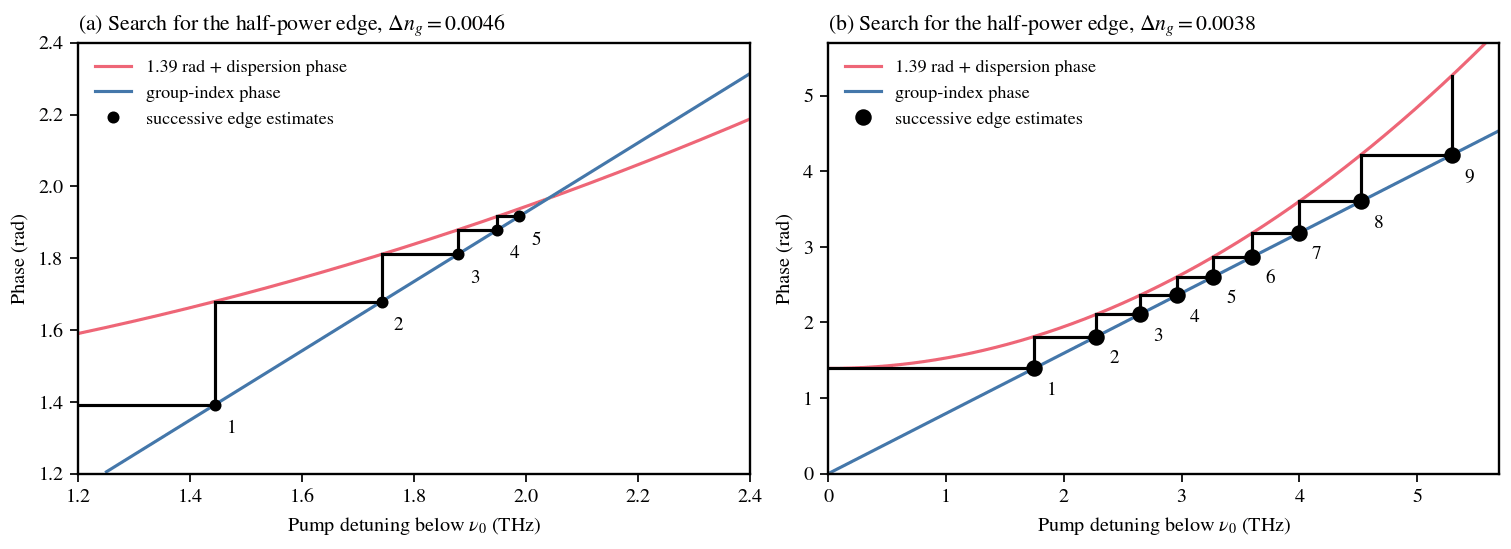

A 1 cm waveguide converts infrared laser light near 1550 nm into light of twice the frequency. It works best when the laser, called the pump, has the frequency $\nu_0$. How small can the group-index difference $\Delta n_g$ between the two colours become before the nearby half-power edge below $\nu_0$ disappears? The threshold isn't drawn, but two points of a staircase give it.

**The blue line: getting out of step.** New light is made all along the guide. Away from $\nu_0$, contributions from the entrance and the exit arrive with different phases and partly cancel. The vertical axis uses half that phase difference. A net value of 1.39 rad halves the output power. The group-index part grows in proportion to the detuning, and its slope is proportional to $\Delta n_g$.

**The red curve: a moving target.** Dispersion, the change of group index with frequency, adds a phase that grows as the detuning squared. Below $\nu_0$ it works against the blue phase. To leave a net 1.39 rad, the blue line must therefore supply 1.39 rad plus whatever dispersion takes away. The half-power edge lies where blue meets red.

**The staircase in (a): finding the edge.** Point 1 ignores dispersion. Go straight up to red to see how much phase is really needed at that detuning, then across to blue to find where that much is available. This gives point 2. Repeating the move produces ever shorter steps, which close in on the crossing. Read the crossing's detuning on the horizontal axis: its distance from point 1 is the shift of the edge caused by dispersion.

**The staircase in (b): measuring a miss.** With the smaller $\Delta n_g$, the steps shrink, squeeze through a narrow passage and grow again. There is no crossing to stop them. But the passage records how narrowly the blue line missed.

Take any vertical riser between the curves. Its foot is one numbered point, at detuning $d$. Its top has the same height as the next point, at detuning $d'$. Both points lie on a straight line through the origin, so

$$
\frac{\text{red height at }d}{\text{blue height at }d}=\frac{d'}{d}.
$$

This ratio is the factor by which $\Delta n_g$ must grow for blue to reach red at $d$. The smallest such factor gives the first contact, so a ratio of two horizontal readings is enough. The phase scale isn't even needed.

**The estimate.** Try neighbouring points in the narrow passage of (b). The smallest ratio comes from the pair at about 3.27 and 3.60 THz:

$$
\frac{d'}{d}=\frac{3.60}{3.27}\approx1.10.
$$

Suppose each position can be read to $\pm0.03$ THz. The extreme ratios are then $3.57/3.30\approx1.08$ and $3.63/3.24\approx1.12$, so the factor is $1.10\pm0.02$. Hence

$$
\Delta n_{g,\text{threshold}}\approx0.0038\times(1.10\pm0.02)
=0.0042\pm0.0001.
$$

The staircase tests only certain detunings, and the true first contact could fall between them. That matters little here: the pairs just before and just after give almost the same ratio, as expected near a minimum.

Panel (a) offers a check. Its $\Delta n_g$ lies above the estimated threshold, and its curves do cross.

**What happens at the threshold.** Above it, the output falls below half power and later recovers at a second peak, farther from $\nu_0$. Below it, the dip between the peaks no longer reaches half power. The two peaks count as one, and the full width jumps to nearly 9 THz. A small change in $\Delta n_g$ can thus produce a sudden change in width, although both curves change smoothly.

The number 0.0042 belongs to this calculated guide: uniform, lossless, weakly converting, and with an assumed dispersion kept only to the squared term. A different length or dispersion would move the threshold.